\section*{Ion energy of maximum compressive stress in biased plasma ALD}

\subsection*{1. Result and conventions}

A film grows by ALD. Each cycle contains one plasma step of duration $t$, during which ions of energy $E$ strike the surface with flux $\Gamma$. Let $A$ be the net number of atoms deposited per area and cycle, oxygen included. The number of deposited atoms per incident ion is
\begin{equation}
\rho=\frac{A}{\Gamma t}.
\end{equation}
Two processes compete. Ions knock atoms into displaced positions, which makes the film compressive. The heat of the same ions lets displaced atoms relax. The balance derived below gives a compressive stress
\begin{equation}
S(E)\propto\frac{E^{1/2}}{\rho+kE^{5/3}},
\end{equation}
whose maximum lies at
\begin{equation}
E^*=\left(\frac{3\rho}{7k}\right)^{3/5}.
\end{equation}
At fixed $A$, $\Gamma$ and $k$ it follows that $E^*\propto t^{-3/5}$.

Conventions: tensile stress $\sigma$ is positive, and $S=-\sigma$ is the compressive stress. The fraction of displaced atoms is $c$. Energies are scaled by the activation energy $E_a$ for relaxation:
\begin{equation}
v=\frac{E}{E_a}.
\end{equation}

\subsection*{2. Premises}

\begin{enumerate}
\item \textbf{Ions.} All ions have the same energy $E$. The flux $\Gamma$ does not depend on $E$ or $t$.
\item \textbf{Knock-on.} One ion creates $\eta v^{1/2}$ displaced atoms on average, with constant $\eta$. This is the square-root law of the Davis model.
\item \textbf{Spike.} Each ion releases its whole energy as heat at one point. The heat spreads by diffusion in an unbounded uniform medium with constant diffusivity $D$ and heat capacity per volume $C$.
\item \textbf{Relaxation.} Atoms hop at the rate $f_0\exp(-E_a/k_BT)$, where $T$ is the temperature rise of the spike. Hops due to the ambient temperature are left out. The expected number of displaced atoms that relax in a spike is $c$ times the number of hops, with $c$ at its value before the spike.
\item \textbf{Affected layer.} Knock-on and relaxation act in a surface layer of $M$ atoms per area. Its composition is uniform, and $M$ does not depend on $E$ or $t$.
\item \textbf{Growth.} The net growth of a cycle is counted as one step after the plasma exposure. It adds $A<M$ undisplaced atoms per area at the top and buries equally many atoms at the bottom. Buried material keeps its $c$.
\item \textbf{Saturation.} The ALD reactions are saturated, so $A$ does not depend on $t$. It is also taken as independent of $E$.
\item \textbf{Elasticity.} The buried film is linearly elastic, with constants independent of $c$, and is clamped to a thick rigid substrate. Its surface is free of normal stress.
\end{enumerate}

\subsection*{3. From displaced atoms to stress}

Let each displaced atom add one mean atomic volume. The free film would then have the volume strain $c$. Shared equally among three directions, this is a linear strain $c/3$.

The substrate holds the total in-plane strain at zero. The elastic in-plane strain is therefore
\begin{equation}
\varepsilon=-\frac{c}{3}.
\end{equation}
Take a tetragonal film with its fourfold axis along the surface normal. Hooke's law for equal in-plane strains $\varepsilon$ and elastic normal strain $\varepsilon_z$ reads
\begin{align}
\sigma&=(C_{11}+C_{12})\varepsilon+C_{13}\varepsilon_z,\\
0&=2C_{13}\varepsilon+C_{33}\varepsilon_z.
\end{align}
The second line gives $\varepsilon_z=-2C_{13}\varepsilon/C_{33}$. Inserted in the first,
\begin{equation}
\sigma=B\varepsilon,\qquad B=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.
\end{equation}
Hence
\begin{equation}
S=\frac{Bc}{3}.
\end{equation}
Since $B$ does not depend on $E$, the stress and the buried fraction $c$ peak at the same energy.

\subsection*{4. Hops in one thermal spike}

The temperature rise after a point release of energy $E$ at time zero is
\begin{equation}
T(r,\tau)=\frac{E}{C(4\pi D\tau)^{3/2}}\exp\left(-\frac{r^2}{4D\tau}\right).
\end{equation}
It solves the heat equation, and its integral over space times $C$ equals $E$.

With $n_0$ atoms per volume, the number of hops is
\begin{equation}
H=n_0f_0\int_0^\infty d\tau\int_0^\infty 4\pi r^2\,
\exp\left(-\frac{E_a}{k_BT(r,\tau)}\right)dr.
\end{equation}
Define
\begin{equation}
q=\frac{k_BE}{E_aC},\qquad r=(4D\tau)^{1/2}s,\qquad
w=\frac{(4\pi D\tau)^{3/2}}{q}.
\end{equation}
Then $E_a/k_BT=we^{s^2}$. The remaining factors become
\begin{equation}
(4D\tau)^{3/2}=\pi^{-3/2}qw,\qquad
d\tau=\frac{q^{2/3}}{4\pi D}\,\frac23\,w^{-1/3}dw.
\end{equation}
The energy now stands in front of the integral:
\begin{equation}
H=\frac{n_0f_0}{4\pi D}\,\frac{2q^{5/3}}{3\pi^{3/2}}
\int_0^\infty 4\pi s^2ds\int_0^\infty w^{2/3}e^{-we^{s^2}}dw.
\end{equation}
The inner integral is $\Gamma_{\rm E}(5/3)\,e^{-5s^2/3}$, where $\Gamma_{\rm E}$ is Euler's gamma function. The remaining Gaussian integral is
\begin{equation}
\int_0^\infty4\pi s^2e^{-5s^2/3}ds=\left(\frac{3\pi}{5}\right)^{3/2}.
\end{equation}
Therefore
\begin{equation}
H=\frac{n_0f_0}{4\pi D}\,G\,q^{5/3},\qquad
G=\frac23\,\Gamma_{\rm E}\!\left(\frac53\right)\left(\frac35\right)^{3/2}.
\end{equation}
The exponent has a direct reading. The heated volume contributes one power of $E$, and the cooling time contributes $E^{2/3}$.

Take the classical harmonic heat capacity $C=3n_0k_B$. Then $q=v/(3n_0)$, and
\begin{equation}
H=\beta v^{5/3},\qquad
\beta=\frac{G}{4\pi\,3^{5/3}}\,\frac{f_0}{Dn_0^{2/3}}.
\end{equation}
The coefficient $\beta$ is dimensionless. In terms of the unscaled energy,
\begin{equation}
kE^{5/3}=\beta v^{5/3},\qquad k=\frac{\beta}{E_a^{5/3}}.
\end{equation}

\subsection*{5. Balance over one cycle}

\textbf{Plasma step.} Each ion adds $\eta v^{1/2}$ displaced atoms and relaxes $c\beta v^{5/3}$ of them. In the affected layer
\begin{equation}
M\frac{dc}{d\tau}=\Gamma\left(\eta v^{1/2}-\beta v^{5/3}c\right).
\end{equation}
Here $\tau$ is the time within the plasma step. The stationary value of this equation is
\begin{equation}
c_\infty=\frac{\eta}{\beta}\,v^{-7/6}.
\end{equation}
The deviation from $c_\infty$ decays during the step by the factor $e^{-x}$, with
\begin{equation}
x=\frac{\Gamma t\beta v^{5/3}}{M}.
\end{equation}

\textbf{Growth step.} Let $c_b$ be the fraction at the end of the plasma step. This is also the fraction in the material that is buried. With
\begin{equation}
g=\frac AM,
\end{equation}
the layer starts the next plasma step at $(1-g)c_b$.

\textbf{Periodic state.} The fraction must return to $c_b$ after the next plasma step:
\begin{equation}
c_b=c_\infty+\left[(1-g)c_b-c_\infty\right]e^{-x}.
\end{equation}
Collect the terms in $c_b$ and multiply by $e^x$:
\begin{equation}
c_b=c_\infty\,\frac{e^x-1}{e^x-1+g}.
\end{equation}
A deviation from this state shrinks by $(1-g)e^{-x}<1$ per cycle, so the film converges to it.

\textbf{Small change per cycle.} The ratio
\begin{equation}
y=\frac xg=\frac{\beta v^{5/3}}{\rho}
\end{equation}
does not contain $M$. Let $g\to0$ at fixed $y$, which means that one cycle replaces a small part of the affected layer. Then $e^x-1\to gy$ to leading order, and
\begin{equation}
c_b\to c_\infty\frac{y}{1+y}=\frac{\eta v^{1/2}}{\rho+\beta v^{5/3}}.
\end{equation}
This is the Davis balance for ALD. Written per incident ion, it says
\begin{equation}
\underbrace{\eta v^{1/2}}_{\text{created}}=
\underbrace{\beta v^{5/3}c}_{\text{relaxed}}+
\underbrace{\rho c}_{\text{buried}}.
\end{equation}
The thickness of the affected layer has dropped out. The stress is
\begin{equation}
S=\frac B3\,\frac{\eta v^{1/2}}{\rho+\beta v^{5/3}}.
\end{equation}

\subsection*{6. The maximum}

Differentiate the logarithm of $S$ with respect to $\ln v$:
\begin{equation}
\frac{d\ln S}{d\ln v}=\frac12-\frac53\,\frac{\beta v^{5/3}}{\rho+\beta v^{5/3}}
=\frac12-\frac53\,\frac{y}{1+y}.
\end{equation}
The fraction $y/(1+y)$ rises strictly from 0 to 1 as $v$ runs from 0 to infinity. The slope thus falls strictly from $1/2$ to $-7/6$. It has one zero, and this zero is the global maximum. There
\begin{equation}
\frac{y}{1+y}=\frac3{10}\quad\Longrightarrow\quad y=\frac37.
\end{equation}
At the peak, three tenths of the displaced atoms relax and seven tenths are buried. With $y=\beta v^{5/3}/\rho$,
\begin{equation}
v^*=\left(\frac{3\rho}{7\beta}\right)^{3/5},\qquad
E^*=E_av^*=\left(\frac{3\rho}{7k}\right)^{3/5}.
\end{equation}
The knock-on coefficient $\eta$ and the modulus $B$ set the height of the peak but not its position.

\textbf{Height.} At the maximum $\rho+\beta v^{5/3}=10\rho/7$, so
\begin{equation}
S^*=\frac B3\,c^*,\qquad c^*=\frac{7\eta}{10\rho}\,(v^*)^{1/2}.
\end{equation}

\textbf{Shape.} Let $u=E/E^*$. Then $\beta v^{5/3}=(3\rho/7)u^{5/3}$, and
\begin{equation}
\frac{S}{S^*}=\frac{10u^{1/2}}{7+3u^{5/3}}.
\end{equation}
This curve contains no material parameter. Its value is 0.890 at half the peak energy and 0.856 at twice the peak energy. The second derivative with respect to $\ln u$ at the peak is
\begin{equation}
-\left(\frac53\right)^2\frac{3}{10}\,\frac{7}{10}=-\frac7{12}.
\end{equation}
Near the peak it follows that
\begin{equation}
\frac S{S^*}=1-\frac7{24}(\ln u)^2+O\!\left((\ln u)^3\right).
\end{equation}

\subsection*{7. Dependence on plasma time}

Insert $\rho=A/(\Gamma t)$:
\begin{equation}
E^*=\left(\frac{3A}{7k\Gamma t}\right)^{3/5}\propto t^{-3/5}.
\end{equation}
A longer plasma step supplies more spikes per deposited atom. Relaxation then takes its three-tenths share at a lower ion energy.

The height scales as $\rho^{-1}(v^*)^{1/2}$. Since $v^*\propto\rho^{3/5}$,
\begin{equation}
S^*\propto\rho^{-7/10}\propto t^{7/10}.
\end{equation}
A longer step thus moves the peak to lower energy and raises it.

At a fixed energy the two limits of the balance are
\begin{equation}
S\to\frac{B\eta v^{1/2}}{3\rho}\quad(y\to0),\qquad
S\to\frac{B\eta}{3\beta}\,v^{-7/6}\quad(y\to\infty).
\end{equation}
The first is proportional to $t$. The second is independent of $t$: each further ion creates as many displaced atoms as it relaxes.

\subsection*{8. Finite growth per cycle}

The periodic state of Section 5 also gives the peak at finite $g$. Use $c_\infty\propto v^{-7/6}$ and $dx/d\ln v=5x/3$. Setting the logarithmic derivative of $c_b$ to zero gives
\begin{equation}
\frac{x\,g\,e^x}{(e^x-1)(e^x-1+g)}=\frac7{10}.
\end{equation}
The left side tends to 1 for $x\to0$ and to 0 for $x\to\infty$. Its logarithmic derivative with respect to $x$ is
\begin{equation}
\left[\frac1x-\frac1{e^x-1}\right]-\frac{e^x}{e^x-1+g}.
\end{equation}
The bracket is below 1, because $(1-x)e^x<1$ for $x>0$. The last fraction exceeds 1, because $g<1$. The left side therefore falls strictly, and there is one solution.

This solution depends on $g$ alone. Write it as $x=gy_g$. Then
\begin{equation}
E^*_g=E_a\left(\frac{\rho\,y_g}{\beta}\right)^{3/5}.
\end{equation}
As $g=A/M$ does not contain $t$, the law $t^{-3/5}$ also holds at finite $g$.

For the first correction, expand in $g$ at fixed $y$:
\begin{equation}
\frac{xe^x}{e^x-1}=1+\frac{gy}2+O(g^2),\qquad
\frac{e^x-1+g}{g}=1+y+\frac{gy^2}{2}+O(g^2).
\end{equation}
The peak condition becomes
\begin{equation}
1+\frac{gy}{2}=\frac7{10}\left(1+y+\frac{gy^2}{2}\right)+O(g^2).
\end{equation}
Set $y=3/7+\delta$. The terms of first order give
\begin{equation}
\frac{7\delta}{10}=g\left(\frac3{14}-\frac9{140}\right)=\frac{3g}{20},
\end{equation}
so $\delta=3g/14$ and
\begin{equation}
y_g=\frac37\left(1+\frac g2\right)+O(g^2),\qquad
E^*_g=E^*\left(1+\frac{3g}{10}\right)+O(g^2).
\end{equation}
Finite growth per cycle shifts the peak upward at first order.

\subsection*{9. Illustration: TiO$_2$ with a biased O$_2$ plasma}

\textbf{Film.} The model film has the lattice and elastic constants of rutile, with the $c$ axis along the surface normal. The compiled lattice constants are $a=$ 4.59308 \AA{} and $c_{\rm lat}=$ 2.95889 \AA{} (Burdett 1987). The rutile cell holds two formula units, hence 6 atoms:
\begin{equation}
n_0=\frac{6}{a^2c_{\rm lat}}.
\end{equation}
This gives 96.1 atoms per nm$^3$. The compiled room-temperature elastic constants (source: Elasticity of TiO2 rutile to 1800 K) are $C_{11}=$ 268 GPa, $C_{12}=$ 175 GPa, $C_{13}=$ 147 GPa and $C_{33}=$ 484 GPa. They give $B=$ 354 GPa.

\textbf{Cycle.} The assumed growth per cycle is $h=$ 0.05 nm, so $A=n_0h=$ 4.81 atoms per nm$^2$. The assumed ion flux is 10¹⁴ cm$^{-2}$\,s$^{-1}$, and the plasma step lasts 10 s. Then
\begin{equation}
\rho=\frac{n_0h}{\Gamma t}
\end{equation}
equals 0.481 deposited atoms per ion.

\textbf{Spike.} Assumed parameters are $E_a=$ 3 eV, $f_0=$ 10¹³ s$^{-1}$ and $D=$ 0.01 cm$^2$\,s$^{-1}$. They give $\beta=$ 0.00170.

\textbf{Peak energy.} The result is
\begin{equation}
E^*=E_a\left(\frac{3\rho}{7\beta}\right)^{3/5},
\end{equation}
which equals 53.4 eV.

\textbf{Bias.} Let the ions be singly charged, enter the sheath with zero kinetic energy and cross it without collisions. For a plasma potential $V_p$ and a surface potential $V_s$, both constant in time, $E=e(V_p-V_s)$. With an assumed $V_p=$ 20 V, the peak requires $V_s=$ −33.4 V.

\textbf{Peak stress.} With an assumed knock-on coefficient $\eta=$ 0.002, the displaced fraction at the peak is $c^*=$ 0.0123. The compressive stress is $S^*=Bc^*/3=$ 1.45 GPa.

\textbf{Finite cycle.} For an assumed affected depth of 2 nm, $g$ is the growth per cycle divided by this depth, 0.0250. The peak condition of Section 8 then gives $E_g^*=$ 53.8 eV.

\textbf{Plasma time.} With all other inputs unchanged, the small-$g$ formulas give:

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $\rho$ & $E^*$ (eV) & $S^*$ (GPa)\\
\hline
5 & 0.961 & 80.9 & 0.892\\
10 & 0.481 & 53.4 & 1.45\\
20 & 0.240 & 35.2 & 2.35
\end{tabular}
\end{center}

Each doubling of the plasma time multiplies $E^*$ by $2^{-3/5}=$ 0.660 and $S^*$ by $2^{7/10}=$ 1.62. These energies and stresses are results of the model with its assumed parameters.

Plasma steps of 5, 10 and 20 s are compared in the plot of the small-$g$ stress $S$ against the ion energy $E$, on a logarithmic energy axis. The growth per cycle $h=$ 0.05 nm, the flux $\Gamma=$ 10¹⁴ cm$^{-2}$\,s$^{-1}$, the film constants, the spike parameters and $\eta=$ 0.002 are held fixed at the values above. A longer step moves the peak to lower energy and raises it, while at high energy the curves approach each other because the stress there no longer depends on $t$.

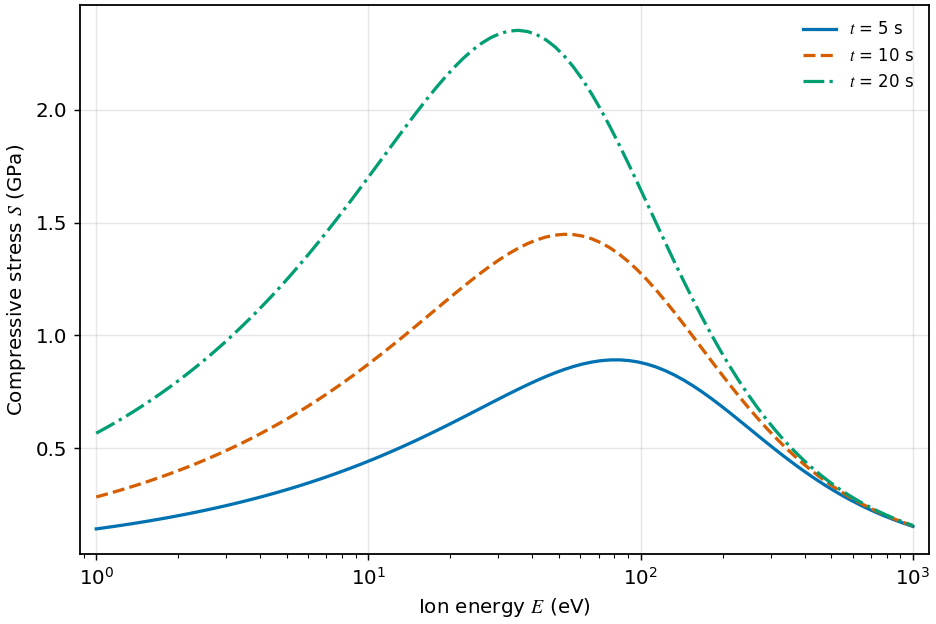

